# Energy scales in a three-site Hubbard chain

Take three sites in a row holding three electrons, two with spin up and one with spin down. An electron hops between neighbouring sites with amplitude $t = 1.93$ eV, and two electrons on the same site cost a repulsion $U$. The model is small enough to diagonalise exactly. Mean field replaces the repulsion by an average potential for each spin, with all spins along one axis. Its error is the amount by which its ground-state energy lies too high.

**Weak repulsion: hopping sets the gap.** At $U=0$ the chain has three orbitals, at $-\sqrt2\,t$, $0$ and $+\sqrt2\,t$. The cheapest excitation lifts one electron by one level and costs $\sqrt2\,t \approx 2.73$ eV. This is where the green curve in panel (a) starts.

The ground state here is a single filling of orbitals, which mean field describes exactly. Switching on $U$ first adds the average repulsion in that state, and mean field includes this too. What it misses is the way electrons avoid one another beyond the average, an effect that begins at order $U^2$. Hence the flat start of the magenta curve.

**Strong repulsion: exchange sets the gap.** Now each site holds one electron, and only the spin arrangement is left to choose. Neighbours with opposite spins can lower their energy by a brief hop onto the same site and back, which gives the exchange scale $J = 4t^2/U$.

Such a round trip can do two things:

- It can restore the original spins. Each antiparallel bond then gains $J/2$, so the pattern ↑↓↑ has energy $-J$.
- It can exchange the two spins. This mixes ↑↓↑ with ↑↑↓ and ↓↑↑, and the lowest mixture has energy $-\tfrac32 J$. The next state lies at $-\tfrac12 J$.

The exact gap therefore tends to $J$. Mean field keeps the fixed pattern ↑↓↑ and gets only $-J$, so its error tends to $J/2$.

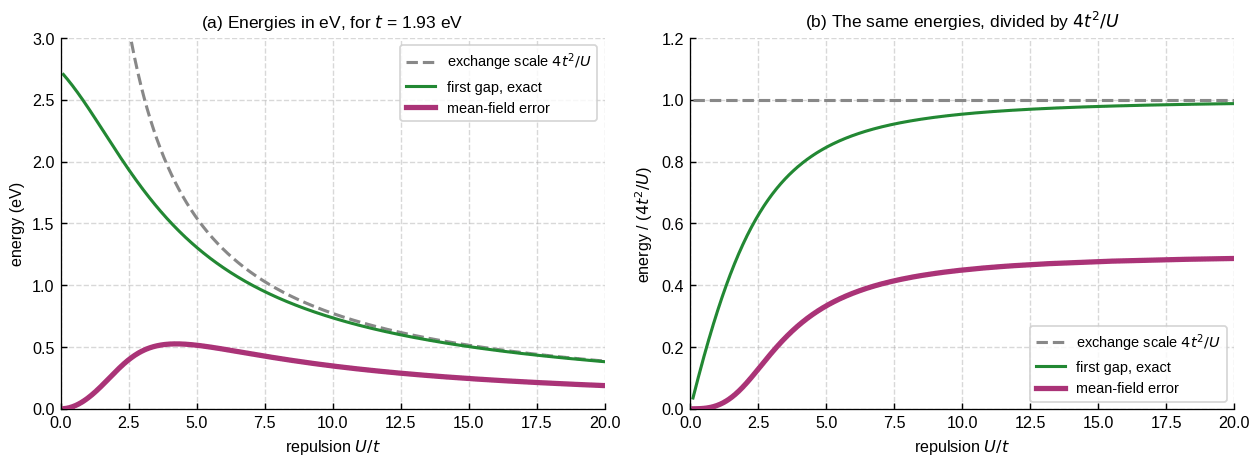

Panel (b) tests both predictions by using $J$ as the unit of energy. The green curve climbs towards 1 and the magenta curve towards one half. Those two numbers belong to this three-site chain; the scale $4t^2/U$ is more general.

**Where the error peaks.** In panel (a) the magenta curve must rise as $U^2$ and later fall as $1/U$. Near $U/t = 1$ it stands at about 0.09 eV, so take the rise as $0.09\,(U/t)^2$ eV. The fall is $J/2 = 3.86/(U/t)$ eV. The two expressions meet when

$$\left(\frac{U}{t}\right)^3 \approx \frac{3.86}{0.09} \approx 43, \qquad \frac{U}{t} \approx 3.5 .$$

Compare this with the position of the magenta maximum. The estimate falls slightly to its left, close enough to show what the peak is: the handover from electrons spread over the chain to electrons held one per site by repulsion.

**What is large, and where.** An error in eV means little until it is set against the energy that separates the states. Divide magenta by green at three places:

- **At $U/t = 1$**, the ratio is about 4%. Correlation beyond mean field is a small correction, and $J$ is no guide to the gap.
- **At the magenta maximum**, go straight up to the green curve. The error is already more than a third of the gap. Neither limiting picture is accurate here.
- **At $U/t = 20$**, the error in eV is well below its maximum, yet it is almost half the gap.

So the falling magenta curve in panel (a) does not mark a return to accuracy on the scale of the spin excitations. The gap shrinks as well, and faster than the error does. What becomes negligible at the right-hand edge is the error compared with $U$ itself: about 0.2 eV against 38.6 eV. Mean field then places the charges well, one to a site, while the spin exchange it leaves out is as important as ever for the low-energy states.

The calculation behind this took 3.3 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs.
